# Space-charge limit of the retarding gap in an ion analyser

## Problem

A retarding-field analyser faces an Ar$^+$ beam from a sputter-etch source. The ions pass an entrance grid at $x=0$ and move in the $+x$ direction towards a retarding grid at $x=d$. The retarding grid is set so that the ions come just to rest there.

**Data (all given)**

| Quantity | Value |
|---|---|
| Ion mass $M$ | 39.95 amu |
| Ion charge | $+e$ |
| Kinetic energy at the entrance grid, $eV_0$ | 1000 eV |
| Incident current density $J$, just behind the entrance grid | 0.8 mA/cm² |
| Gap $d$ | 5 mm |
| Replacement gap $d_2$, part (f) | 2 mm |

**Premises and conventions**

- The grids are plane, parallel equipotentials, and all quantities depend on $x$ alone.
- The ions have a single energy, move along $x$ and make no collisions. The gap contains no other charges. The flow is steady.
- The potential $\phi$ is zero at the entrance grid and $V_0$ at the retarding grid.
- $J$ is the current density of the incoming ions alone and is counted positive.
- At the retarding grid two cases are distinguished. In the *passing* case every ion leaves the gap through that grid. In the *reflected* case every ion turns round and leaves through the entrance grid, without entering again.
- An *internal barrier* is a plane $x<d$ at which $\phi$ reaches $V_0$, so that the ions come to rest before the end of the gap.

**Questions**

(a) Derive the largest $J$ that can pass without an internal barrier. [7 marks]

(b) Evaluate this limit, decide whether the given beam can pass, and check the limit with Gauss's law. [4 marks]

(c) Find the electric field at both grids when the given beam passes. [6 marks]

(d) Find the largest $J$ for which reflected ions still reach the retarding grid. Where does the given beam turn round in the reflected case? [6 marks]

(e) The reflected ions are to reach the retarding grid. Find the largest transparency of an attenuating grid in front of the entrance grid that secures this in the original gap. Find also the largest gap that secures it without attenuation. [3 marks]

(f) The gap is replaced by $d_2$, without an attenuator. Down to what beam energy do reflected ions reach the retarding grid at the given $J$, if the retarding potential is matched to each energy? [4 marks]

## Solution

### (a) The limit for passing ions

**Density.** Energy conservation gives the speed $v$ of an ion at potential $\phi$:

$$\tfrac12 Mv^2=e(V_0-\phi).$$

Define the remaining fraction of the kinetic energy, the scaled position and the entrance speed:

$$w=\frac{V_0-\phi}{V_0},\qquad s=\frac{x}{d},\qquad v_0=\sqrt{\frac{2eV_0}{M}}.$$

Then $v=v_0\sqrt w$. In steady flow the incoming ions have the density $J/(ev)$. Let $\sigma=1$ in the passing case and $\sigma=2$ in the reflected case, where each plane is crossed by an equal flow of returning ions at the same speed. The total ion density is

$$n=\frac{\sigma J}{e v_0\sqrt w}.$$

**Poisson's equation.** From $\phi''=-en/\varepsilon_0$ and $\phi=V_0(1-w)$,

$$\frac{d^2w}{ds^2}=\frac{\kappa}{\sqrt w},\qquad \kappa=\frac{\sigma J d^2}{\varepsilon_0V_0v_0}.$$

The number $\kappa$ has no unit: $J d^2$ is in A, and $\varepsilon_0V_0v_0$ is in (A s V⁻¹ m⁻¹)(V)(m s⁻¹) = A. The boundary values are $w(0)=1$ and $w(1)=0$.

**First integral.** Multiplication by $2\,dw/ds$ and integration give

$$\left(\frac{dw}{ds}\right)^2=4\kappa\sqrt w+f^2,$$

where $f\ge0$ is the magnitude of $dw/ds$ at the retarding grid, since $w=0$ there.

If all ions pass, $w>0$ throughout the interior. The right-hand side is then positive, so $dw/ds$ cannot change sign. Thus $w$ falls steadily from 1 to 0, and $\phi$ rises steadily to $V_0$ without an internal barrier.

**Length condition.** The fall from $w=1$ to $w=0$ must take the whole gap:

$$1=\int_0^1\frac{dw}{\sqrt{4\kappa\sqrt w+f^2}}.$$

For fixed $\kappa$ the integral decreases continuously as $f$ grows, and it tends to zero for $f\to\infty$. Its largest value belongs to $f=0$:

$$\int_0^1\frac{dw}{2\sqrt\kappa\,w^{1/4}}=\frac{2}{3\sqrt\kappa}.$$

A solution therefore exists if and only if $2/(3\sqrt\kappa)\ge1$, that is, $\kappa\le 4/9$. With $\sigma=1$ this is

$$\boxed{J\le J_{\rm p}=\frac{4\varepsilon_0V_0v_0}{9d^2}=\frac{4\varepsilon_0}{9}\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{d^2}}$$

At equality $f=0$: the field vanishes at the retarding grid.

*Marks: density 2, Poisson's equation 1, first integral 2, length condition and result 2.*

### (b) Value of the limit and check

The potential difference is $V_0=$ 1000 V. The entrance speed is

$v_0=\sqrt{2eV_0/M}=$ 6.95 × 10⁴ m/s.

With $\varepsilon_0=$ 8.854 × 10⁻¹² A s V⁻¹ m⁻¹ and $d=$ 5 mm,

$J_{\rm p}=4\varepsilon_0V_0v_0/(9d^2)=$ 10.9 A/m² $=$ 1.09 mA/cm².

The given $J=$ 0.8 mA/cm² is below $J_{\rm p}$. A steady state in which the whole beam passes exists.

**Check with Gauss's law.** At the limit $f=0$ and $\kappa=4/9$, so the first integral becomes

$$\frac{dw}{ds}=-\frac43w^{1/4}.$$

Integration back from $w(1)=0$ gives

$$w=(1-s)^{4/3},\qquad \phi=V_0\left[1-\left(1-\frac xd\right)^{4/3}\right].$$

The field has magnitude $4V_0/(3d)$ at the entrance grid and is zero at the retarding grid. Gauss's law requires the ion charge per area

$$Q=\frac{4\varepsilon_0V_0}{3d},$$

which is 2.36 × 10⁻⁶ A s/m².

The same charge follows from current density times transit time. The transit time is

$$\tau_{\rm p}=\int_0^d\frac{dx}{v}=\frac d{v_0}\int_0^1\frac{ds}{(1-s)^{2/3}}=\frac{3d}{v_0},$$

which is 216 ns. Then $J_{\rm p}\tau_{\rm p}=$ 2.36 × 10⁻⁶ A s/m², in agreement with $Q$.

*Marks: value with units 2, decision 1, check 1.*

### (c) Fields at the grids for the passing beam

For the given beam with $\sigma=1$,

$\kappa=Jd^2/(\varepsilon_0V_0v_0)=$ 0.3250.

Let $r$ be the magnitude of $dw/ds$ at the entrance grid. The first integral at $w=1$ gives

$$r^2-f^2=4\kappa.$$

The length condition supplies the second equation. Substitute $p=\sqrt{4\kappa\sqrt w+f^2}$. Then

$$\sqrt w=\frac{p^2-f^2}{4\kappa},\qquad dw=2\sqrt w\,d(\sqrt w)=\frac{(p^2-f^2)\,p\,dp}{4\kappa^2},$$

and the condition becomes

$$1=\frac1{4\kappa^2}\int_f^r(p^2-f^2)\,dp=\frac{r^3-3f^2r+2f^3}{12\kappa^2}=\frac{(r-f)^2(r+2f)}{12\kappa^2}.$$

Insert $\kappa=(r-f)(r+f)/4$ and cancel $(r-f)^2$, which is nonzero because $\kappa>0$:

$$4(r+2f)=3(r+f)^2.$$

With the sum $b=r+f$, this relation reads $4(b+f)=3b^2$. Hence

$$f=\frac{b(3b-4)}4,\qquad r=\frac{b(8-3b)}4.$$

Finally, $4\kappa=(r-f)\,b$ with $r-f=\tfrac32b(2-b)$ gives the equation for $b$:

$$b^2(2-b)=\frac{8\kappa}3.$$

The condition $f\ge0$ selects $b\ge4/3$. On the interval from $4/3$ to $2$ the left-hand side falls from $32/27$ to zero, so there is one root for each $0<\kappa\le4/9$.

For the given beam the root is $b=$ 1.700. It gives $r=$ 1.232 and $f=$ 0.4678.

The field magnitude is $(V_0/d)\,|dw/ds|$. Therefore:

- at the entrance grid, $rV_0/d=$ 246 kV/m;
- at the retarding grid, $fV_0/d=$ 93.6 kV/m.

Both fields point in the $-x$ direction, against the motion of the ions. The nonzero field at the retarding grid confirms that the beam is below the passing limit.

**Transit time as a check.** Integration of $d^2w/ds^2=\kappa/\sqrt w$ across the gap gives

$$r-f=\kappa\int_0^1\frac{ds}{\sqrt w}=\frac{\kappa v_0\tau}{d}.$$

Thus $\tau=(r-f)d/(\kappa v_0)=$ 169 ns. The charge per area $J\tau=$ 1.35 × 10⁻⁶ A s/m² equals $\varepsilon_0(r-f)V_0/d=$ 1.35 × 10⁻⁶ A s/m², as Gauss's law demands.

*Marks: two equations for $r$ and $f$ 3, root 1, fields with direction 2.*

### (d) Reflected ions

**Limit.** The returning ions double the density at each plane, so $\sigma=2$. If the ions turn round at the retarding grid, the boundary values and the length condition are those of part (a). The condition $\kappa\le4/9$ now reads

$$\boxed{J\le J_{\rm r}=\frac{J_{\rm p}}2=\frac{2\varepsilon_0}{9}\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{d^2}}$$

Its value is $J_{\rm r}=$ 5.47 A/m² $=$ 0.547 mA/cm². The given $J$ exceeds $J_{\rm r}$, so in the reflected case the beam turns round at a plane $x_{\rm t}<d$.

**Turning plane.** No ions are present between $x_{\rm t}$ and $d$. The potential is therefore linear in $x$ there. It equals $V_0$ at both ends of this region, so the field in it is zero.

The field is continuous at $x_{\rm t}$, because the plane carries no surface charge: the density varies as $w^{-1/2}$, and the first integral shows that its integral up to $x_{\rm t}$ is finite. Hence $f=0$ at the turning plane. The scaled distance travelled is then

$$\frac{x_{\rm t}}d=\frac2{3\sqrt\kappa},\qquad \kappa=\frac{2Jd^2}{\varepsilon_0V_0v_0},$$

which gives

$$x_{\rm t}=d\sqrt{\frac{J_{\rm p}}{2J}}=d\sqrt{\frac{J_{\rm r}}{J}}.$$

For the given beam $x_{\rm t}=$ 4.13 mm. The ions stop 0.866 mm in front of the retarding grid, and the space between is at the potential $V_0$.

**Consequence.** The given beam satisfies $J_{\rm r}<J<J_{\rm p}$. For the same grid potentials and the same incident current, the equations have one steady state in which all ions pass and another in which all turn round at $x_{\rm t}$. A gap designed with $J_{\rm p}$ alone therefore does not exclude an internal barrier for reflected ions.

The potential $\phi$ is plotted against $x$ for these two steady states, both with $J=$ 0.8 mA/cm², a beam energy of 1000 eV and $d=$ 5 mm. In the passing case it rises all the way to the retarding grid, whereas in the reflected case it levels off at $V_0$ at the turning plane $x_{\rm t}=$ 4.13 mm.

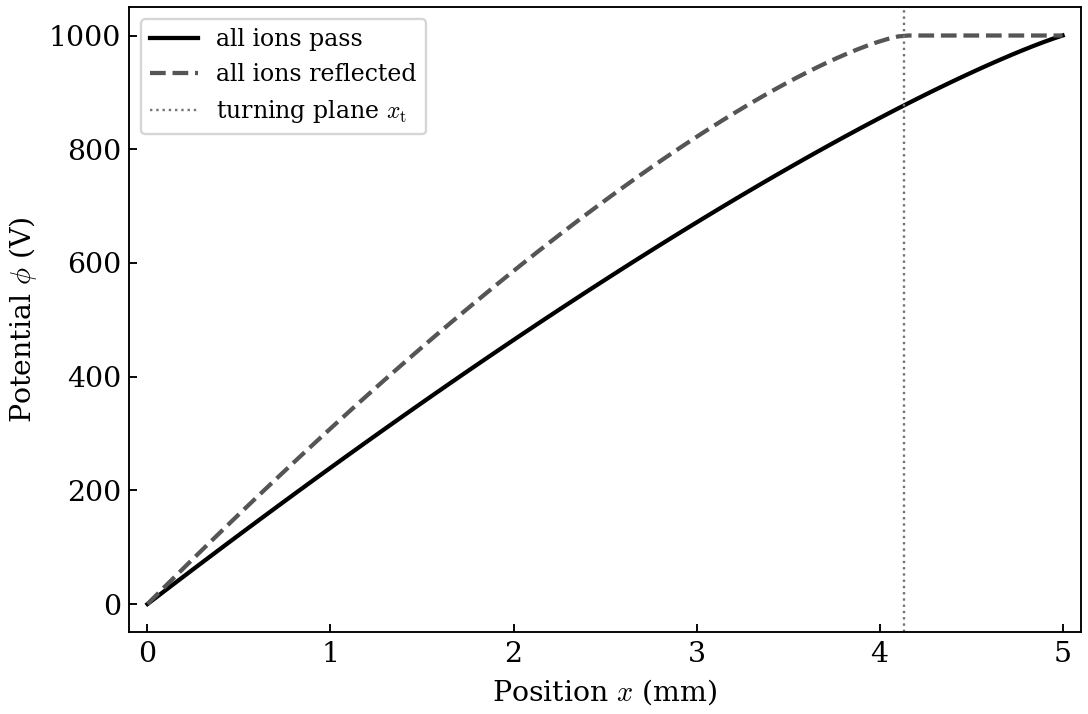

*Marks: factor 2 in the density 1, limit and value 2, condition $f=0$ at the turning plane 2, position 1.*

### (e) Attenuation or a shorter gap

**Attenuating grid.** The attenuator is held at the potential of the entrance grid, so it leaves the ion energy unchanged. A transparency $\eta$ reduces the incident current density to $\eta J$. The condition $\eta J\le J_{\rm r}$ gives

$$\eta_{\max}=\frac{J_{\rm r}}J,$$

with the value 68.4 %.

**Shorter gap.** Without attenuation the condition is $J\le J_{\rm r}$ with $J_{\rm r}\propto d^{-2}$. Hence

$$d_{\max}=d\sqrt{\frac{J_{\rm r}}J}=x_{\rm t},$$

which is 4.13 mm. The largest permitted gap equals the distance to the turning plane in part (d), because the field beyond that plane is zero and the retarding grid can be moved up to it without changing the ion flow.

*Marks: transparency 2, gap 1.*

### (f) Lowest beam energy for the replacement gap

For the gap $d_2=$ 2 mm and the original beam energy, the limit for reflected ions is

$$J_{\rm r,2}=J_{\rm r}\left(\frac d{d_2}\right)^2,$$

which is 3.42 mA/cm². This exceeds the given $J$.

If the beam energy is changed to $eV$ and the retarding grid is set to $V$, the limit scales as $V^{3/2}$. Reflected ions reach the retarding grid as long as

$$J\le J_{\rm r,2}\left(\frac V{V_0}\right)^{3/2}.$$

The lowest permitted value is

$$V_{\min}=V_0\left(\frac J{J_{\rm r,2}}\right)^{2/3}.$$

Thus $V_{\min}=$ 380 V, and the lowest beam energy is 380 eV.

**Check.** At this energy the entrance speed is 4.28 × 10⁴ m/s. Direct substitution in $2\varepsilon_0V_{\min}v_{\min}/(9d_2^2)$ gives 0.800 mA/cm², the given incident current density.

*Marks: new limit 1, scaling with energy 2, value 1.*